# Bare and vibronic parts of the curvature of an adiabatic surface

**Premises and conventions.** I work with clamped nuclei. The electronic Hamiltonian $H(Q)$ includes the repulsion between the nuclei, so its eigenvalues are the adiabatic surfaces. It is real and contains no spin operators. The displacement $Q$ is a length, without mass weighting, and $Q=0$ is a configuration with point group $G$. A prime means $\partial/\partial Q$ at fixed electron coordinates, and $H'$ and $H''$ without an argument are taken at $Q=0$.

I assume that $H$ is twice differentiable and that its eigenstates $|n\rangle$ at $Q=0$, with energies $E_n$, form a complete orthonormal set. I fix the spin projection, so a spin multiplet counts once. The state I follow, $|0\rangle$, is nondegenerate and separated from the others by a gap; it is the ground state where I say so. Its surface is $E(Q)$ and its curvature is $K=E''(0)$. I abbreviate

$$F_n=\langle n|H'|0\rangle,\qquad \Delta_n=E_n-E_0 .$$

## Problem 1. The two parts of the curvature

*Express $K$ through the states at $Q=0$, and find the sign of the part that comes from the change of the wavefunction.*

**Solution.** Let $\psi(Q)$ be the normalised eigenstate with $\psi(0)=|0\rangle$. I choose it real, so that normalisation gives $\langle\psi|\psi'\rangle=0$. Differentiating $H\psi=E\psi$ gives

$$\big[H(Q)-E(Q)\big]\psi'=-\big[H'(Q)-E'(Q)\big]\psi . \tag{1}$$

Projection on $\psi$ removes the left side and leaves the Hellmann–Feynman theorem,

$$E'(Q)=\langle\psi|H'(Q)|\psi\rangle . \tag{2}$$

Projection of (1) on $\langle n|$ with $n\ne0$, at $Q=0$, gives the non-adiabatic coupling

$$d_n\equiv\langle n|\psi'\rangle=-\frac{F_n}{\Delta_n}. \tag{3}$$

The division is allowed because $|0\rangle$ is nondegenerate. Equation (2) holds in a neighbourhood of $Q=0$, so I may differentiate it again:

$$K=\langle0|H''|0\rangle+2\,\mathrm{Re}\,\langle0|H'|\psi'\rangle .$$

Inserting $\psi'=\sum_{n\ne0}d_n|n\rangle$, I obtain

$$\boxed{K=K_0+K_v,\qquad K_0=\langle0|H''|0\rangle,\qquad K_v=-2\sum_{n\ne0}\frac{|\langle0|H'|n\rangle|^2}{E_n-E_0}} \tag{4}$$

The sum includes each partner of a degenerate excited level.

The bare part $K_0$ is the curvature of $\langle0|H(Q)|0\rangle$, the energy obtained when the nuclei move and the electronic state is frozen. The vibronic part $K_v$ comes from the relaxation of that state. By (3) it can also be written as

$$K_v=-2\sum_{n\neq0}\Delta_n|d_n|^2 ,$$

so the same matrix elements fix the non-adiabatic couplings and the softening of the adiabatic surface.

For the ground state every $\Delta_n$ is positive. Each term of $K_v$ is then negative or zero, and

$$K_v\le0,\qquad K\le K_0 .$$

Equality requires $F_n=0$ for every $n\ne0$. For an excited state, a coupled level below it has $\Delta_n<0$ and contributes a positive term, so this argument fixes no sign.

## Problem 2. Which states contribute

*Let $Q$ be a component of a mode that belongs to the real irreducible representation $\Gamma_Q$ of $G$. Find the conditions on spin and symmetry for $F_n\ne0$.*

**Solution.** Since $H(Q)$ commutes with $\mathbf S^2$ at every $Q$, so does $H'$. The matrix element of the vanishing commutator is

$$\big[S_n(S_n+1)-S_0(S_0+1)\big]F_n=0 .$$

Hence $F_n=0$ unless $|n\rangle$ has the same total spin as $|0\rangle$.

For the spatial condition I use the invariance of $H$ under an operation of $G$ applied to electrons and nuclear displacements together. The linear term $\sum_\alpha Q_\alpha\,\partial H/\partial Q_\alpha$ is then invariant, so the electronic operators $\partial H/\partial Q_\alpha$ transform like the $Q_\alpha$, as $\Gamma_Q$. The vectors $(\partial H/\partial Q_\alpha)|0\rangle$ therefore transform as $\Gamma_Q\times\Gamma_0$. Functions of inequivalent irreducible representations are orthogonal, so $F_n$ vanishes unless this product contains $\Gamma_n$.

The state $|0\rangle$ is real and nondegenerate, so $\Gamma_0$ has characters $\pm1$ and $\Gamma_0\times\Gamma_0$ is totally symmetric. Multiplying by $\Gamma_0$, I bring the two necessary conditions into the form

$$S_n=S_0,\qquad \Gamma_0\times\Gamma_n\supset\Gamma_Q . \tag{5}$$

I draw three consequences.

- The same argument with $n=0$ gives $E'(0)=0$ for a mode that is not totally symmetric. The symmetric configuration is stationary along such a mode, and it is unstable if $K<0$.
- The matrix of second derivatives within the mode commutes with the matrices of $\Gamma_Q$. By Schur's lemma it is $K$ times the unit matrix, so one component suffices.
- The inequality $K_v\le0$ extends to any state that has no level satisfying (5) below it.

For a ${}^1A_{1g}$ state and a $T_{1u}$ mode in $O_h$, condition (5) restricts the sum in (4) to ${}^1T_{1u}$ states.

## Problem 3. A case with a known answer

*An electron of mass $m$ is bound to a centre at $Q$ by $H=p^2/2m+\tfrac12k(x-Q)^2$. Evaluate both parts of the ground-state curvature.*

**Solution.** Changing $Q$ translates the whole system, so the energy does not depend on $Q$ and (4) has to give zero.

The derivatives are $H'=-kx$ and $H''=k$, so $K_0=k$. With $\omega=\sqrt{k/m}$, the operator $x$ connects the oscillator ground state to the first excited state alone. That state is odd, as (5) demands, and

$$|\langle1|x|0\rangle|^2=\frac{\hbar}{2m\omega},\qquad \Delta_1=\hbar\omega .$$

Therefore

$$K_v=-\frac{2k^2}{\hbar\omega}\,\frac{\hbar}{2m\omega}=-k,\qquad K=0 .$$

The cancellation confirms the factor 2 and the sign in (4), and it shows that $|K_v|$ can be as large as $K_0$.

It also shows why I stated what the derivative holds fixed. In the coordinate $x-Q$ the Hamiltonian is independent of $Q$, and both parts vanish separately. The sum $K$ is the same in both descriptions, while its division into two parts depends on the choice of electron coordinates.

## Problem 4. Two levels and the pseudo-Jahn–Teller instability

*An even state and an odd state of the same spin, a distance $\Delta>0$ apart, are coupled by an odd mode. Both have the bare curvature $K_0>0$. Find the surfaces and the minima of*

$$H(Q)=\tfrac12K_0Q^2\,\mathbb 1+\begin{pmatrix}0&FQ\\FQ&\Delta\end{pmatrix}.$$

**Solution.** The secular equation is quadratic, with roots

$$E_\pm(Q)=\tfrac12K_0Q^2+\frac\Delta2\pm\sqrt{\frac{\Delta^2}{4}+F^2Q^2}. \tag{6}$$

The square root expands as $\Delta/2+F^2Q^2/\Delta+O(Q^4)$, so the curvatures at the origin are $K_\pm=K_0\pm2F^2/\Delta$. Both agree with (4). The lower state is softened and the upper one is stiffened by the same amount.

I measure the coupling on the lower surface by

$$\eta=\frac{|K_v|}{K_0}=\frac{2F^2}{K_0\Delta},\qquad K_-=K_0(1-\eta).$$

To find the minima I treat $E_-$ as a function of $s=Q^2$. It is convex in $s$, because the square root is concave, and its slope at $s=0$ is $\tfrac12K_0(1-\eta)$. For $\eta\le1$ the lowest point is thus the origin.

For $\eta>1$ the slope vanishes where the square root equals $F^2/K_0=\eta\Delta/2$. Solving for $Q^2$ and substituting in (6), I find

$$Q_{\min}^2=\frac{\Delta(\eta^2-1)}{2\eta K_0},\qquad E_-(Q_{\min})=-\frac{\Delta(\eta-1)^2}{4\eta}. \tag{7}$$

By convexity these two points, $\pm Q_{\min}$, are the global minima. This loss of symmetry by a nondegenerate state, with $|K_v|>K_0$, is the pseudo-Jahn–Teller instability.

## Problem 5. From states to orbitals

*Let $H(Q)$ be a sum of identical one-electron operators $h(Q)$ plus a function of $Q$. Write $K_v$ for a closed-shell ground state in terms of orbitals.*

**Solution.** I label the doubly occupied orbitals by $i$ and the empty ones by $a$, with energies $\varepsilon_i<\varepsilon_a$, and I put $f_{ai}=\langle a|h'|i\rangle$. A one-electron operator connects the ground determinant to determinants that differ from it in at most one spin orbital. The excited states that I need are therefore

$$|i\to a\rangle_\pm=\frac{1}{\sqrt2}\big(c^\dagger_{a\uparrow}c_{i\uparrow}\pm c^\dagger_{a\downarrow}c_{i\downarrow}\big)|0\rangle ,$$

where $c^\dagger$ and $c$ create and remove an electron. The upper sign gives the singlet and the lower sign the triplet with zero spin projection. For independent electrons both lie $\varepsilon_a-\varepsilon_i$ above the ground state.

Each of the two determinants has the matrix element $f_{ai}$ with $|0\rangle$. The two elements cancel for the triplet, in agreement with (5), and add to $\sqrt2f_{ai}$ for the singlet. Equation (4) becomes

$$K_v=-4\sum_{i}^{\rm occ}\sum_{a}^{\rm empty}\frac{|f_{ai}|^2}{\varepsilon_a-\varepsilon_i}. \tag{8}$$

A coupling between two occupied orbitals does not appear. It shifts their energies by equal and opposite amounts in second order, and the two orbitals hold equal numbers of electrons.

## Problem 6. The vibronic curvature of a TiO₆ unit

*Build a $\pi$-bonding model of the TiO₆ octahedron of cubic BaTiO₃, and evaluate $K_v$ for the displacement of Ti from the centre.*

**Solution.** I hold six oxygen atoms fixed at a distance $R$ from the origin along $\pm x,\pm y,\pm z$, so that $G=O_h$. The Ti displacement $\mathbf Q=(Q_x,Q_y,Q_z)$ is a polar vector and forms the $t_{1u}$ off-centring mode. The following premises define the model, and $\delta$, $t$, $g$ and $K_0$ are its assumed parameters, all positive.

- The orthonormal basis consists of the Ti orbitals $d_{xy},d_{yz},d_{zx}$, at energy $\delta$, and the twelve oxygen $p$ orbitals perpendicular to the Ti–O bonds, at energy zero. Each $p$ orbital points along a positive Cartesian axis.
- The formal charges Ti⁴⁺ and O²⁻ put 24 electrons into this basis, and I treat them as independent.
- The sole transfer integrals are those between a $d$ orbital and its four $\pi$ partners. Their magnitude is $t$ at $\mathbf Q=0$. It grows linearly, with slope $g$, as Ti moves along the bond axis towards the oxygen, and it is independent of motion across the bond.
- All remaining energy is a spring term $\tfrac12K_0\mathbf Q^2$.

Since $h$ is linear in $\mathbf Q$, the spring constant is the bare curvature $\langle0|H''|0\rangle$ of (4).

**Orbitals.** Each $p$ orbital has one $d$ partner, so $h$ splits into three blocks of five orbitals. In the basis $d_{zx}$, $p_x(+z)$, $p_x(-z)$, $p_z(+x)$, $p_z(-x)$, where the bracket names the oxygen site, one block is

$$h_{zx}=\begin{pmatrix}\delta&\mathbf v^{T}\\ \mathbf v&0_{4\times4}\end{pmatrix},\qquad \mathbf v^T=(t+gQ_z,\ -t+gQ_z,\ t+gQ_x,\ -t+gQ_x).$$

The sign of $t$ alternates between opposite sites because $d$ is even and $p$ is odd under inversion. The other blocks follow by cyclic permutation of the axes.

The three oxygen combinations orthogonal to $\mathbf v$ stay at zero energy. The combination along $\mathbf v$ couples to $d_{zx}$ with strength $|\mathbf v|$, where $|\mathbf v|^2=4t^2+2g^2(Q_z^2+Q_x^2)$. The resulting bonding and antibonding levels are

$$\varepsilon_\pm=\frac{\delta\pm W_{zx}}{2},\qquad W_{zx}=\sqrt{W^2+8g^2(Q_z^2+Q_x^2)},\qquad W=\sqrt{\delta^2+16t^2}. \tag{9}$$

The weight of $d_{zx}$ in these two orbitals is $\tfrac12(1\pm\delta/W_{zx})$. The electrons fill the four lower orbitals of each block and leave the three antibonding $t_{2g}$ orbitals empty. At $\mathbf Q=0$ the ground state is thus a closed shell, ${}^1A_{1g}$, and (8) applies.

**The sum.** I take the component $Q_z$. In the block $zx$,

$$\frac{\partial h_{zx}}{\partial Q_z}=\sqrt2\,g\,\big(|d_{zx}\rangle\langle u|+|u\rangle\langle d_{zx}|\big),\qquad u=\frac{p_x(+z)+p_x(-z)}{\sqrt2}.$$

At $\mathbf Q=0$ the orbital $u$ is orthogonal to $\mathbf v$, so it is an occupied orbital of zero energy. The block supplies one term to (8), the excitation from $u$ to the antibonding orbital, with

$$|f|^2=2g^2w,\qquad w=\frac{W+\delta}{2W},\qquad \Delta=\frac{W+\delta}{2}.$$

Here $w$ is the $d$ weight of the antibonding orbital and $\Delta$ is the excitation energy. The term equals $-4|f|^2/\Delta=-8g^2/W$. The block $yz$ supplies the same amount, and the block $xy$ does not contain $Q_z$. Hence

$$K_v=-\frac{16g^2}{W},\qquad K=K_0-\frac{16g^2}{\sqrt{\delta^2+16t^2}}. \tag{10}$$

**The symmetry of the excited states.** Let $\bar u=[p_x(+y)+p_x(-y)]/\sqrt2$. The odd combinations $(u+\bar u)/\sqrt2$ and $(u-\bar u)/\sqrt2$ have eigenvalues $+1$ and $-1$ under a fourfold rotation about $x$, and they belong to $t_{1u}$ and $t_{2u}$ respectively. They have the same energy and equal weights in $u$, so the excitations $t_{1u}\to t_{2g}$ and $t_{2u}\to t_{2g}$ each carry half of $K_v$.

I check this against (5). On the classes $E,8C_3,6C_2,6C_4,3C_4^2$ the characters are $(3,0,-1,1,-1)$ for $T_1$ and $(3,0,1,-1,-1)$ for $T_2$. The number of times $T_1$ occurs is $(27+6-6-3)/24=1$ in $T_1\times T_2$ and $(27-6+6-3)/24=1$ in $T_2\times T_2$. Both excitations are odd, so each yields one ${}^1T_{1u}$ term. Excitations from the even occupied orbitals give even states and contribute nothing.

The two contributing singlets, one from each block, are degenerate. I can combine them into a single state with $F^2=2\times2|f|^2=8g^2w$, and $-2F^2/\Delta$ reproduces (10).

## Problem 7. The off-centre surface, with numbers

*Find the whole ground surface of the model and its minima. Evaluate $K_0$, $K_v$ and the wells for an octahedron of the size found in BaTiO₃.*

**Solution.** Each block contributes $2\varepsilon_-=\delta-W_{\alpha\beta}$ to the energy. I put $s_{\alpha\beta}=Q_\alpha^2+Q_\beta^2$ and note that the three $s_{\alpha\beta}$ add up to $2\mathbf Q^2$. The energy measured from the centre is then

$$U(\mathbf Q)=\phi(s_{xy})+\phi(s_{yz})+\phi(s_{zx}),\qquad \phi(s)=\tfrac14K_0s+W-\sqrt{W^2+8g^2s}. \tag{11}$$

Its expansion is $U=\tfrac12(K_0-16g^2/W)\mathbf Q^2+O(Q^4)$. The direct diagonalisation thus gives the same curvature as the sum over states, and the curvature is isotropic, as Problem 2 requires.

The function $\phi$ is the lower surface (6) with the replacements $Q^2\to s$, $K_0\to K_0/2$, $\Delta\to2W$ and $F^2\to8g^2$. These give $\eta=16g^2/(K_0W)$, which is again $|K_v|/K_0$. For $\eta\le1$ the centre is the global minimum. For $\eta>1$, equation (7) shows that $\phi$ takes its least value $-D$ at $s=s_*$, with

$$s_*=\frac{2W(\eta^2-1)}{\eta K_0},\qquad D=\frac{W(\eta-1)^2}{2\eta}. \tag{12}$$

I now compare three kinds of direction for $\eta>1$.

- All three terms of (11) reach $-D$ together when $Q_x^2=Q_y^2=Q_z^2=s_*/2$. There are therefore eight global minima, on the $\langle111\rangle$ directions, with $|\mathbf Q|=\sqrt{3s_*/2}$ and $U=-3D$.
- On a cube axis one of the $s_{\alpha\beta}$ vanishes. The lowest point there has $|\mathbf Q|=\sqrt{s_*}$ and $U=-2D$.
- In the plane $Q_z=0$ the convexity of $\phi$ puts the lowest point at $Q_x^2=Q_y^2=q^2$, on a $\langle110\rangle$ direction. I find it by minimising $\phi(2q^2)+2\phi(q^2)$ numerically.

**Inputs.** The compiled lattice constants of tetragonal BaTiO₃ at 300 K, as listed by Wikipedia, are $a$ = 3.994 Å and $c$ = 4.034 Å. I take a cubic cell of the same volume, which gives $R=\tfrac12(a^2c)^{1/3}$ = 2.004 Å.

I assume $\delta$ = 3 eV, $t$ = 1 eV and $K_0$ = 12 eV/Å². For the slope I assume a transfer integral proportional to $R^{-\nu}$ with $\nu$ = 4 and keep its linear part, so that $g=\nu t/R$ = 2.00 eV/Å. The results below rest on these assumed values and belong to the model.

**Curvature.** Equation (9) gives $W$ = 5 eV. The coupled ${}^1T_{1u}$ state lies at $\Delta$ = 4 eV, the $d$ weight is $w$ = 0.800, and the vibronic constant is $F$ = 5.05 eV/Å. From (10),

$K_v$ = −12.75 eV/Å², and $K=K_0+K_v$ = −0.75 eV/Å².

The curvature is negative, with $\eta$ = 1.063, so the centre is a local maximum of the model surface.

The Ti displacement $|\mathbf Q|$ runs along each of the three kinds of direction in the plot of the surface (11), with $\delta$ = 3 eV, $t$ = 1 eV, $g$ = 2.00 eV/Å and $K_0$ = 12 eV/Å² held fixed. The curves leave the centre with the same negative curvature and separate only through terms of fourth and higher order. The lowest energy is $-2D$ along $\langle100\rangle$ and $-3D$ along $\langle111\rangle$, and that along $\langle110\rangle$ lies between them.

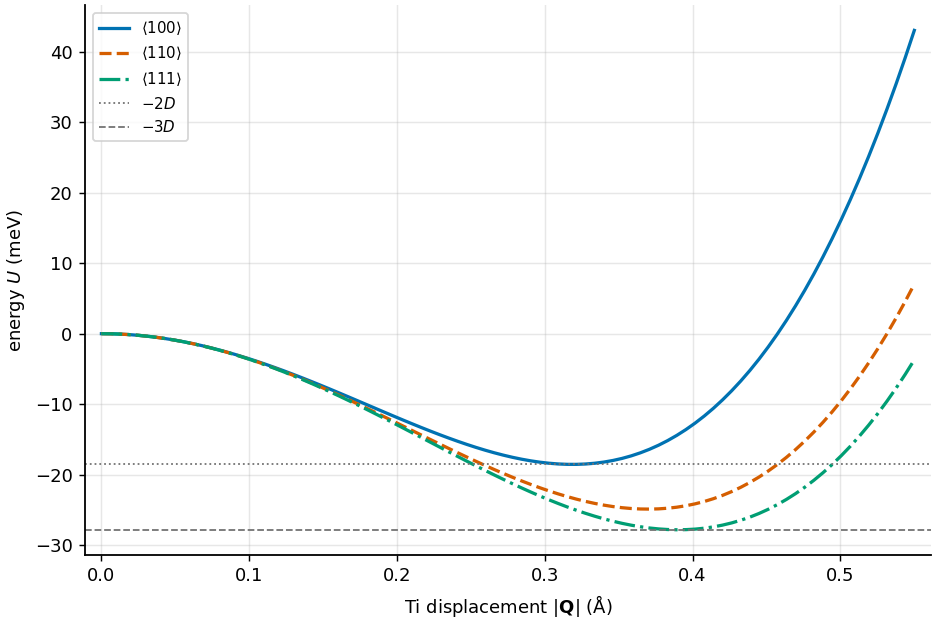

**Wells.** The lowest points along the three kinds of direction are:

| Direction | Ti displacement (Å) | $U$ (meV) |
|---|---|---|
| $\langle100\rangle$ | 0.319 | −18.5 |
| $\langle110\rangle$ | 0.370 | −24.9 |
| $\langle111\rangle$ | 0.390 | −27.8 |

A path from one of the eight wells to another has to cross a coordinate plane, so it climbs by at least 2.9 meV.

The relaxation behind $K_v$ moves electrons from oxygen to titanium. The bonding orbital of each block places $1-\delta/W_{\alpha\beta}$ electrons on Ti, and $W_{\alpha\beta}$ rises from $W$ at the centre to $\eta W$ in a well. The total $d$ population therefore grows from 1.20 to 1.31.

**Dependence on the bare part.** Equation (10) makes $K_v$ independent of $K_0$. With a second assumed value, $K_0$ = 14 eV/Å², the curvature is $K$ = 1.2 eV/Å², which is positive, and Ti stays at the centre. With the electronic state frozen, the centre is stable for both values of $K_0$. In this model Ti moves off centre if and only if the mixing of the ${}^1A_{1g}$ ground state with the ${}^1T_{1u}$ charge-transfer states outweighs the bare stiffness:

$$\frac{16g^2}{\sqrt{\delta^2+16t^2}}>K_0 .$$